# Where does "closed-shell ions" enter the counting rule for fluorine in HfO₂, and what happens without it?

## Question

I want to find the fluorine dose that compensates the oxygen vacancies in an implanted HfO₂ film. The rule I have says that, with closed-shell ions, full compensation requires

$$2[\mathrm{V_O}]+[\mathrm{F_O}]=[\mathrm{N_O}]+[\mathrm{F_i}],$$

where the brackets are the densities of empty oxygen sites, fluorine on oxygen sites, nitrogen on oxygen sites and interstitial fluorine. The rule contains neither a temperature nor an energy level. At which step are the closed shells used? What is the first correction if I drop them, and is it large enough to change my dose?

For definiteness, take a film 5 nm thick with no nitrogen. After the implant, 5.0 × 10¹⁹ oxygen sites per cm³ lack their oxygen, and a fraction 0.5 of those sites holds fluorine. I am interested in temperatures up to 1300 K.

## Answer

Closed shells are used to set two densities to zero: that of the electrons added to the closed-shell configuration and that of the electrons missing from it. Charge neutrality fixes the difference of the two. Now replace the closed shells by thermal equilibrium in the model of section 2, where a vacancy binds its second electron no more strongly than its first. If only a small fraction of each kind of defect leaves its closed-shell state, the product of the two densities is fixed as well, to leading order. The first correction is then a density of electron–hole pairs that survives at the dose given by the rule.

### 1. The count, and the step that uses closed shells

Take the oxide to be uniform, macroscopic and neutral, with no exchange of electrons with electrodes. Let it contain the four defects you list and no others, and write

$$c_V=[\mathrm{V_O}],\quad c_S=[\mathrm{F_O}],\quad c_N=[\mathrm{N_O}],\quad c_I=[\mathrm{F_i}].$$

Here $c_V$ counts the sites that are still empty, so a vacancy filled by fluorine belongs to $c_S$.

The reference configuration consists of the closed-shell ions Hf⁴⁺, O²⁻, N³⁻ and F⁻. To reach it from neutral atoms, each Hf gives up four electrons, each O takes two, each N three and each F one. With $M$ hafnium atoms and $2M$ oxygen sites per unit volume, the surplus of electrons given over electrons taken is

$$\begin{aligned}D&=4M-2(2M-c_V-c_S-c_N)-(c_S+c_I)-3c_N\\&=2c_V+c_S-c_N-c_I .\end{aligned}\tag{1}$$

The coefficients are the charges of the closed-shell defects relative to the perfect lattice, in units of the elementary charge: $\mathrm{V_O^{2+}}$, $\mathrm{F_O^{+}}$, $\mathrm{N_O^{-}}$ and $\mathrm{F_i^{-}}$.

Let $n_e$ be the density of electrons added to this configuration, whether on defects or in the conduction band. Let $n_h$ be the density of electrons missing from it, whether on defects or in the valence band. Neutrality requires

$$n_e-n_h=D.\tag{2}$$

**The assumption enters here.** To say that all ions have closed shells and all vacancy levels are empty is to say $n_e=n_h=0$. Equation (2) then gives $D=0$, which is your rule. In the other direction, $D=0$ gives $n_e=n_h$ and leaves their common value open.

With nitrogen as the sole additive, $D=0$ means two $\mathrm{N_O}$ per vacancy: the two electrons in the level of a neutral vacancy complete two N³⁻ shells. Putting a fluorine atom into a vacancy lowers that site's contribution to $D$ from 2 to 1. The empty site is gone, and its level with it, but one donor electron remains for an $\mathrm{F_i}$ or an $\mathrm{N_O}$ to take.

For your film set $c_N=0$. Let $N_0=c_V+c_S$ be the density of sites lacking oxygen and $N_F=c_S+c_I$ the density of retained fluorine. Then

$$D=2(N_0-c_S)+c_S-(N_F-c_S)=2N_0-N_F.\tag{3}$$

The density $c_S$ cancels. The rule asks for two fluorine atoms per missing oxygen, however the fluorine is divided between vacancies and interstices.

### 2. Letting the shells open

Keep the other premises, hold the atoms in place, and let the electrons equilibrate at temperature $T$ with chemical potential $\mu$. Treat the defects as independent, with levels that do not depend on temperature. Write $\beta=1/k_BT$ and measure energies from the top of the valence band, so that the conduction band begins at $E_g$. The model has these charge states:

- A vacancy binds a first electron at energy $E_1$ and a second at $E_1+U$, with $U\ge0$.
- Substitutional fluorine binds one electron at a donor level $E_D$.
- Interstitial fluorine can lose one electron from a level $E_A$ and become the open-shell atom $\mathrm{F_i^0}$.

Each state with an unpaired electron is given a spin degeneracy of 2, and the other states are nondegenerate. The levels are ordered as $0<E_A<E_1<E_D<E_g$. Define

$$y=e^{\beta(\mu-E_1)},\quad z=e^{\beta(\mu-E_D)},\quad w=e^{\beta(E_A-\mu)},\quad u=e^{-\beta U}.$$

The states $\mathrm{V_O^{2+}}$, $\mathrm{V_O^{+}}$ and $\mathrm{V_O^{0}}$ have grand-canonical weights $1$, $2y$ and $uy^2$, and they hold zero, one and two electrons. The two states of $\mathrm{F_O}$ have weights $1$ and $2z$, and those of $\mathrm{F_i}$ have weights $1$ and $2w$. Averaging over these states and adding parabolic bulk bands gives

$$n_e=c_V\frac{2y+2uy^2}{1+2y+uy^2}+c_S\frac{2z}{1+2z}+N_c\,\mathcal F\big(\beta(\mu-E_g)\big),\tag{4}$$

$$n_h=c_I\frac{2w}{1+2w}+N_v\,\mathcal F(-\beta\mu).\tag{5}$$

The Fermi–Dirac integral and the effective densities of states for band masses $m_c$ and $m_v$ are

$$\mathcal F(\eta)=\frac{2}{\sqrt\pi}\int_0^\infty\frac{\sqrt x\,dx}{1+e^{x-\eta}},\qquad N_{c,v}=2\left(\frac{m_{c,v}k_BT}{2\pi\hbar^2}\right)^{3/2}.$$

As $\mu$ rises, $n_e$ grows and $n_h$ falls, so (2), (4) and (5) determine a single value of $\mu$. Both densities are positive at any $T>0$. The closed-shell state is the limit in which $y$ and $w$ go to zero.

### 3. The first correction

Expand to first order for $y\ll1$ and $w\ll1$, that is, for $\mu$ many $k_BT$ above $E_A$ and many $k_BT$ below $E_1$. By the ordering of the levels, $z$ and the Boltzmann factors of both bands are then small too, and $\mathcal F(\eta)\simeq e^\eta$. Equations (4) and (5) become $n_e=Ae^{\beta\mu}$ and $n_h=Be^{-\beta\mu}$, with

$$\begin{aligned}A&=2c_Ve^{-\beta E_1}+2c_Se^{-\beta E_D}+N_ce^{-\beta E_g},\\B&=2c_Ie^{\beta E_A}+N_v .\end{aligned}\tag{6}$$

The chemical potential drops out of the product:

$$n_en_h=AB\equiv P^2.\tag{7}$$

Inserting $n_h=n_e-D$ from (2) gives a quadratic whose positive root is

$$\boxed{\,n_e=\frac D2+\sqrt{\frac{D^2}{4}+P^2}\,}\tag{8}$$

For $P\to0$ this is $n_e=\max(D,0)$: each fluorine atom removes one electron until none is left at $N_F=2N_0$. A finite $P$ rounds off that corner over a range of fluorine density of order $P$.

- With too little fluorine, $D\gg P$, the result is $n_e\simeq D+P^2/D$.
- At the dose of the rule, $D=0$, it is $n_e=n_h=P$.
- With excess fluorine, $-D\gg P$, it is $n_e\simeq P^2/|D|$.

When the first terms of $A$ and $B$ dominate, $P$ reduces to

$$P_0=2\sqrt{c_Vc_I}\;e^{-\beta\Delta/2},\qquad \Delta=E_1-E_A.\tag{9}$$

This is the law of mass action for the transfer

$$\mathrm{V_O^{2+}}+\mathrm{F_i^-}\rightleftharpoons\mathrm{V_O^{+}}+\mathrm{F_i^0},$$

in which an interstitial ion hands its electron back to a vacancy at an energy cost $\Delta$. The exponent contains $\Delta/2$ because the Boltzmann factor fixes the product of two densities that are equal at $D=0$.

### 4. The error of that correction

Equation (8) is an upper bound within the model. For the vacancy, the linear term exceeds the full occupation by

$$2y-\frac{2y+2uy^2}{1+2y+uy^2}=\frac{2y^2(2-u+uy)}{1+2y+uy^2},$$

which is positive because $u\le1$. Likewise $2z/(1+2z)<2z$, $2w/(1+2w)<2w$ and $\mathcal F(\eta)<e^\eta$. The full densities therefore obey $n_e(n_e-D)<P^2$, so $n_e$ lies between $\max(D,0)$ and the value (8).

To find the next term at $D=0$, keep the vacancies and the interstitials, as in (9), and put $n_e=n_h=n$. To second order, (4) and (5) read

$$\frac{n}{c_V}=2y-(4-2u)y^2,\qquad \frac{n}{c_I}=2w-4w^2.$$

Inverting these series gives

$$2y=\frac{n}{c_V}\left[1+\Big(1-\frac u2\Big)\frac{n}{c_V}\right],\qquad 2w=\frac{n}{c_I}\left[1+\frac{n}{c_I}\right].$$

The product of the left sides is $4e^{-\beta\Delta}=P_0^2/(c_Vc_I)$. Solving for $n$ to the same order yields

$$n\simeq P_0\left[1-\frac{P_0}{2}\left(\frac{1-u/2}{c_V}+\frac1{c_I}\right)\right].\tag{10}$$

The expansion parameters are thus $P_0/c_V$ and $P_0/c_I$, the fractions of the two defects that have left their closed-shell states. The energy $U$ of the doubly occupied vacancy first appears at this order.

### 5. The size in your film

For your film the rule gives $N_F$ = 1.00 × 10²⁰ cm⁻³, a retained dose of 5.00 × 10¹³ cm⁻². The defect densities are $c_V$ = 2.50 × 10¹⁹ cm⁻³, $c_S$ = 2.50 × 10¹⁹ cm⁻³ and $c_I$ = 7.50 × 10¹⁹ cm⁻³.

For the electronic structure I take a model oxide with these assumed parameters: $E_g$ = 6 eV, $E_D$ = 5.8 eV, $E_1$ = 4 eV, $U$ = 0.3 eV and $E_A$ = 1 eV. The ratio of each band mass to the free-electron mass is assumed to be 1. The level separation is then $\Delta$ = 3.0 eV. All the results below belong to this model and are not measured properties of HfO₂.

Equations (6) and (7) give the residual electron density at $D=0$, and multiplying by the thickness gives the sheet density:

| $T$ (K) | $P$ (cm⁻³) | $P/N_F$ | Sheet density (cm⁻²) |
|---|---|---|---|
| 700 | 1.37 × 10⁹ | 1.37 × 10⁻¹¹ | 687 |
| 1000 | 2.39 × 10¹² | 2.39 × 10⁻⁸ | 1.19 × 10⁶ |
| 1300 | 1.33 × 10¹⁴ | 1.33 × 10⁻⁶ | 6.63 × 10⁷ |

Every term of $AB$ is a Boltzmann factor with a positive activation energy, times a prefactor that does not decrease with $T$. The last row is therefore an upper bound for all lower temperatures.

At 1300 K the bands and the $\mathrm{F_O}$ level raise $P$ above $P_0$ by a fraction 1.0 × 10⁻⁴. The second-order term in (10) lowers the result by a fraction 3.4 × 10⁻⁶. The single transfer described by (9) thus accounts for the correction to better than one part in a thousand.

The corner of $n_e=\max(D,0)$ at the dose of the rule is rounded off, and $n_e$ and $n_h$ cross there at $P$ = 1.33 × 10¹⁴ cm⁻³ instead of vanishing. The curves follow (8) and (2) as functions of the excess fluorine $N_F-2N_0=-D$, for your film at 1300 K with $P$ held at its value for $D=0$. The rounding extends over a few times $P$ on either side, and $P$ is only a fraction 1.3 × 10⁻⁶ of the fluorine density.

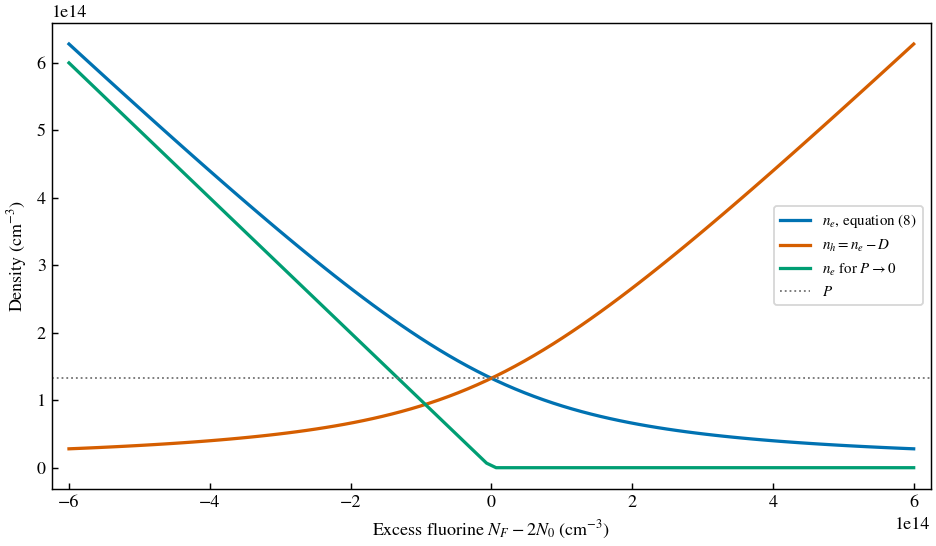

**Dependence on the assumed levels.** The separation $\Delta$ sits in an exponent. The next table moves $E_A$ upward to give two smaller assumed separations, again at 1300 K and $D=0$. Its last column solves (2), (4) and (5) numerically, without expansion.

| $\Delta$ (eV) | $P_0$ from (9) (cm⁻³) | $n$ from (10) (cm⁻³) | Numerical $n_e$ (cm⁻³) |
|---|---|---|---|
| 3.0 | 1.33 × 10¹⁴ | 1.33 × 10¹⁴ | 1.33 × 10¹⁴ |
| 2.0 | 1.15 × 10¹⁶ | 1.15 × 10¹⁶ | 1.15 × 10¹⁶ |
| 1.0 | 9.98 × 10¹⁷ | 9.72 × 10¹⁷ | 9.73 × 10¹⁷ |

By (9), $P_0$ reaches a fraction $\phi$ of the fluorine density when

$$\Delta=2k_BT\,\ln\frac{2\sqrt{c_Vc_I}}{\phi N_F}.$$

For $\phi$ = 1 % at this temperature, the separation would have to shrink to 1.0 eV.

**Dependence on where the fluorine sits.** Return to the original levels and let $\theta=c_S/N_0$ be the filled fraction of the sites lacking oxygen. At $D=0$ we have $c_V=(1-\theta)N_0$ and $c_I=(2-\theta)N_0$, so

$$P_0=2N_0\sqrt{(1-\theta)(2-\theta)}\;e^{-\beta\Delta/2}.$$

The division of the fluorine, which cancelled in (3), does enter the correction. At 1300 K with no vacancy filled, $P$ is 2.16 × 10¹⁴ cm⁻³. With every vacancy filled, $P_0$ vanishes and the last two terms of $A$ take over, giving $P$ = 5.83 × 10¹⁰ cm⁻³. Both arrangements satisfy the counting rule, yet their residual densities differ by a factor of 3700. Filling the vacancies removes the level at $E_1$, so an electron leaving an interstitial has to reach $E_D$ or the conduction band.

### 6. What this does to the dose

At $T>0$ no finite dose makes $n_e$ vanish, so the corrected rule needs a target density $n_*$. Setting $n_e=n_*$ and $n_h=P^2/n_*$ in (2), and using (3), gives

$$N_F=2N_0+\frac{P^2}{n_*}-n_*.\tag{11}$$

The last two terms are the correction to "two fluorine atoms per missing oxygen". They cancel for $n_*=P$, and a lower target requires extra fluorine.

Take your filled fraction, a temperature of 1300 K and a target of 1.0 × 10¹² cm⁻³, and let the extra fluorine go into interstices. With $P$ evaluated at $N_F=2N_0$, equation (11) asks for an extra 1.76 × 10¹⁶ cm⁻³, which is a fraction 1.8 × 10⁻⁴ of the dose. By (6), this addition changes $P^2$ by a fraction of at most 2.3 × 10⁻⁴, so evaluating $P$ at the uncorrected dose is consistent.

For comparison, a dose that falls short by 1 % leaves $n_e>D$ with $D$ = 1.00 × 10¹⁸ cm⁻³, which is 7500 times the thermal residue $P$ at 1300 K. In this model, the surplus $D$ left by an underdose exceeds the closed-shell correction $P$ as soon as the fractional shortfall is larger than about 1.3 × 10⁻⁶.